# Circular-island benchmark for level-set epitaxy

A single round island in a round cell has a closed-form adatom density and a closed-form growth law. Together they test the diffusion solver, the flux evaluation and the front motion of a level-set code.

## Problem

A model metal surface of (001) type has a square lattice of adsorption sites with spacing $a$. It carries one circular island, one atomic layer high, of the same metal. The island has radius $R(t)$ and sits at the centre of a cell of radius $C$. Atoms arrive uniformly, with flux $F$ per area and time, on the island and around it.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 300 K | given |
| cell radius $C$ | 20 nm | given |
| deposition rate $FA$, in layers per time | 0.01 s⁻¹ | given |
| initial island radius $R_0$ | 2 nm | given |
| radius of interest $R_1$ | 10 nm | given |
| grid distance $h$ for the flux test | 1 nm | given |
| permitted relative area error $\delta$ per time step | 1 % | given |
| site spacing $a$ | 0.29 nm | assumed |
| hop attempt frequency per direction $\nu_0$ | 10¹³ s⁻¹ | assumed |
| hop barrier $E$ | 0.4 eV | assumed |

The model has these premises:

- Adatoms do not interact, evaporate or form new islands.
- The island edge absorbs every adatom that reaches it, from the lower terrace or from the top of the island. Nothing detaches. The adatom density is therefore zero on both sides of the edge.
- No adatoms cross the outer boundary $r=C$.
- The density follows the current radius quasi-steadily: $\partial\rho/\partial t$ is dropped from the diffusion equation.

Find:

1. the adatom density at the cell boundary when $R=R_1$, and the mean number of adatoms in the cell;
2. the edge speed at $R_1$, and the share supplied by each terrace;
3. the time from $R_0$ to $R_1$, and the time until the island fills the cell;
4. the size of the dropped term $\partial\rho/\partial t$ relative to $F$;
5. the speed error at $R_1$ if a code takes the edge gradients from one-sided differences over the distance $h$;
6. the largest forward Euler step at $R_0$ that respects $\delta$, if the front moves with its current speed during the step.

## Solution

### Input quantities

Each atom in the island occupies one site, so $A=a^2=$ 0.0841 nm². The flux per area is

$$F=\frac{(FA)}{A},$$

which gives 0.119 nm⁻² s⁻¹.

An adatom hops to each of its four neighbours at the rate $\nu_0 e^{-E/k_BT}$. Its mean square displacement grows as $4a^2\nu_0e^{-E/k_BT}\,t$. In two dimensions this equals $4Dt$, hence

$$D=a^2\nu_0\,e^{-E/k_BT}.$$

At 300 K the model has $D=$ 1.60 × 10⁵ nm²/s.

### 1. Adatom density

With $\partial\rho/\partial t$ dropped and circular symmetry, diffusion balances deposition on either terrace:

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{d\rho}{dr}\right)+F=0.$$

Two integrations give

$$\rho(r)=-\frac{F r^2}{4D}+\alpha\ln r+\beta .$$

**Outside the island**, $R<r<C$. The no-flux condition $\rho'(C)=0$ requires $\alpha=FC^2/(2D)$. The condition $\rho(R)=0$ then fixes $\beta$, and

$$\rho_+(r)=\frac{F}{4D}\left[R^2-r^2+2C^2\ln\frac{r}{R}\right].$$

**On top of the island**, $0\le r<R$. A logarithm would represent a point source or sink at the centre, so $\alpha=0$. With $\rho(R)=0$,

$$\rho_-(r)=\frac{F}{4D}\left(R^2-r^2\right).$$

The prefactor $F/D$ has the unit nm⁻⁴ and the bracket has the unit nm², so the density comes out in nm⁻². At the cell boundary, with $R=R_1$,

$$\rho_+(C)=\frac{F}{4D}\left[R_1^2-C^2+2C^2\ln\frac{C}{R_1}\right],$$

which is 4.72 × 10⁻⁵ nm⁻², or 3.97 × 10⁻⁶ adatoms per site.

The mean number of adatoms in the cell is the integral of both densities:

$$N=\int_0^R 2\pi r\rho_-\,dr+\int_R^C2\pi r\rho_+\,dr .$$

The first integral is $\pi FR^4/(8D)$. The second is

$$\frac{\pi F}{2D}\left[C^4\ln\frac{C}{R}-\frac34C^4+R^2C^2-\frac14R^4\right].$$

The terms in $R^4$ cancel in the sum:

$$N=\frac{\pi FC^2}{2D}\left[C^2\ln\frac{C}{R}-\frac34C^2+R^2\right].$$

This gives $N=$ 0.0360 at $R_1$ and 0.291 at $R_0$. Both values are below one, while a snapshot contains a whole number of adatoms. The density $\rho$ is therefore an expectation value. A comparison with an atomistic simulation at these radii needs an average over time or over repeated runs.

### 2. Edge speed

Let $V=dR/dt$ be positive for outward motion. Advancing the edge by $dR$ takes $2\pi R\,dR/A$ atoms. Adatoms already present in the swept strip do not contribute at first order in $dR$, because the density vanishes at the edge. The speed is thus $A$ times the sum of the two diffusion currents per edge length:

$$V=AD\left[\rho_+'(R)-\rho_-'(R)\right].$$

The minus sign belongs to the upper terrace, where adatoms move outward to reach the edge. The two currents are

$$D\rho_+'(R)=\frac{F(C^2-R^2)}{2R},\qquad -D\rho_-'(R)=\frac{FR}{2}.$$

Their sum gives the growth law

$$\boxed{\frac{dR}{dt}=\frac{FAC^2}{2R}}$$

The same result follows from counting atoms: the cell receives $\pi C^2F$ atoms per time, and the edge of length $2\pi R$ incorporates them all.

The factor $FA$ has the unit s⁻¹ and $C^2/R$ has the unit nm, so $V$ is in nm/s. At $R_1$,

$V=$ 0.01 s⁻¹ × (20 nm)² / (2 × 10 nm) = 0.200 nm/s.

The upper terrace supplies the fraction $R^2/C^2$ of this speed and the lower terrace supplies $1-R^2/C^2$. At $R_1$ these are 25 % and 75 %. A code that omits the atoms landing on top would return $V=$ 0.150 nm/s.

The diffusion coefficient cancels from $V$. If a code uses the same wrong $D$ in the diffusion equation and in the edge current, the speed is still right and the error appears in $\rho$. The benchmark therefore needs both comparisons.

### 3. Growth times

Multiplying the growth law by $2R$ gives $d(R^2)/dt=FAC^2$. Define $K=FAC^2$, here 4 nm²/s. Then

$$R(t)=\sqrt{R_0^2+Kt},\qquad t=\frac{R^2-R_0^2}{K}.$$

The island area grows linearly in time, although the edge slows down. The time from $R_0$ to $R_1$ is 24 s. Setting $R=C$ gives a filling time of 99 s.

The reference values for a run are:

| $R$ (nm) | $t$ (s) | $V$ (nm/s) | $\rho_+(C)$ (nm⁻²) |
|---|---|---|---|
| 2 | 0 | 1 | 2.68 × 10⁻⁴ |
| 5 | 5.25 | 0.400 | 1.36 × 10⁻⁴ |
| 10 | 24 | 0.200 | 4.72 × 10⁻⁵ |
| 15 | 55.2 | 0.133 | 1.02 × 10⁻⁵ |

### 4. The dropped time derivative

The quasi-steady density changes with time through $R(t)$. Outside the island,

$$\frac{\partial\rho_+}{\partial t}=\frac{\partial\rho_+}{\partial R}\frac{dR}{dt}
=\frac{F}{4D}\left(2R-\frac{2C^2}{R}\right)\frac{K}{2R}.$$

Dividing by $F$ gives

$$\varepsilon_+=\frac1F\frac{\partial\rho_+}{\partial t}=-\frac{K}{4D}\left(\frac{C^2}{R^2}-1\right).$$

On top of the island the same steps give

$$\varepsilon_-=\frac1F\frac{\partial\rho_-}{\partial t}=\frac{K}{4D}.$$

Neither ratio depends on $r$. If the dropped term is put back as a correction to the source, $F$ becomes $F(1-\varepsilon_\pm)$ on the respective terrace. The first correction therefore rescales each density and its edge current by $1-\varepsilon_\pm$ and leaves the profile shapes unchanged.

The magnitude of $\varepsilon_+$ falls as the island grows, so its largest value during the run is at $R_0$. There $\varepsilon_+=$ −6.17 × 10⁻⁴, while $\varepsilon_-=$ 6.24 × 10⁻⁶ throughout. The first correction to either current is thus below 1 % for the assumed hop parameters.

### 5. Error of one-sided edge gradients

Suppose the solver returns the correct density, and the code estimates each edge gradient from the density at distance $h$ from the edge. Because $\rho(R)=0$, the computed speed is

$$V_h=AD\,\frac{\rho_+(R+h)+\rho_-(R-h)}{h}.$$

Inserting the densities gives

$$V_h=\frac{FA}{4h}\left[-2Rh-h^2+2C^2\ln\left(1+\frac hR\right)+2Rh-h^2\right].$$

The terms $\pm2Rh$ cancel inside the bracket. Division by $V=FAC^2/(2R)$ leaves

$$\frac{V_h}{V}=\frac Rh\ln\left(1+\frac hR\right)-\frac{hR}{C^2}.$$

With $\ln(1+x)=x-x^2/2+\dots$ for small $x=h/R$, the relative error is

$$\frac{V_h-V}{V}=-h\left(\frac1{2R}+\frac{R}{C^2}\right)+O(h^2).$$

The computed edge is too slow, and the leading error is proportional to $h$. At $R_1$ and $h=$ 1 nm, the full expression gives $V_h=$ 0.186 nm/s, a relative error of −7.19 %. Halving $h$ changes the error to −3.67 %. This pair of values checks the order of the flux evaluation separately from the time stepping.

The island radius $R$ is varied in the plot of the relative speed error, with $C=$ 20 nm held fixed and $h$ equal to 1 nm or 0.5 nm. The error is largest in magnitude for the smallest islands, where the leading term also overstates it most. Halving $h$ brings the full result closer to zero and to its leading term.

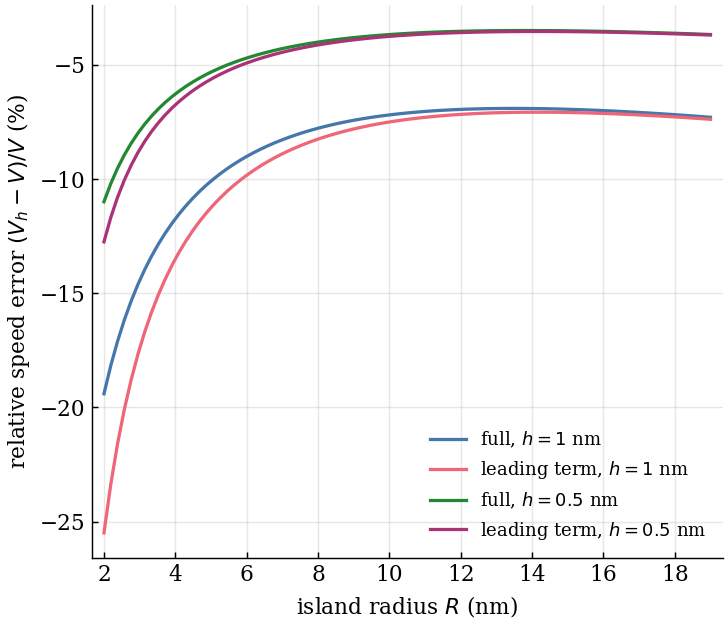

### 6. Error of the time step

Let the level-set function $\phi$ be negative on the island, zero at its edge and positive outside. It obeys

$$\frac{\partial\phi}{\partial t}+v\,|\nabla\phi|=0,$$

where $v$ equals $V$ at the edge and is extended to other radii.

**Constant extension.** Start from the signed distance $\phi=r-R$ and set $v=K/(2R)$ at every $r$. One forward Euler step of length $\tau$ moves the zero to $R+K\tau/(2R)$. The new squared radius is

$$\left(R+\frac{K\tau}{2R}\right)^2=R^2+K\tau+\frac{K^2\tau^2}{4R^2}.$$

The correct value is $R^2+K\tau$. The last term is therefore excess area divided by $\pi$. Relative to the correct area gain $\pi K\tau$, the error is

$$\frac{K\tau}{4R^2}.$$

It is positive, because the step keeps the initial speed while the true edge slows down. Requiring it not to exceed $\delta$ gives

$$\tau\le\frac{4R^2\delta}{K}.$$

At $R_0$ the largest step is 0.0400 s. At $R_1$ the same condition permits 1 s, since the bound scales as $R^2$.

**Radial extension.** Now take $v(r)=K/(2r)$, which also equals $V$ at the edge, and start from $\phi=r^2-R_0^2$. For $r>0$ the product $v|\nabla\phi|$ equals $K$, so

$$\phi(r,t)=r^2-R_0^2-Kt$$

solves the level-set equation. It is linear in $t$, and a forward Euler step with the analytic gradient reproduces it without a time-step error.  The signed distance with constant extension tests the time step.

## Results

| Question | Result |
|---|---|
| boundary density at $R_1$ | 4.72 × 10⁻⁵ nm⁻² |
| mean adatom number at $R_1$ | 0.0360 |
| edge speed at $R_1$ | 0.200 nm/s |
| time from $R_0$ to $R_1$ | 24 s |
| filling time from $R_0$ | 99 s |
| largest dropped term relative to $F$ | 6.17 × 10⁻⁴ |
| one-sided gradient error at $R_1$ | −7.19 % |
| largest Euler step at $R_0$ | 0.0400 s |

The density, the adatom number and the dropped term depend on the assumed hop parameters. The speed and the times follow from $FA$, $C$ and the radii alone.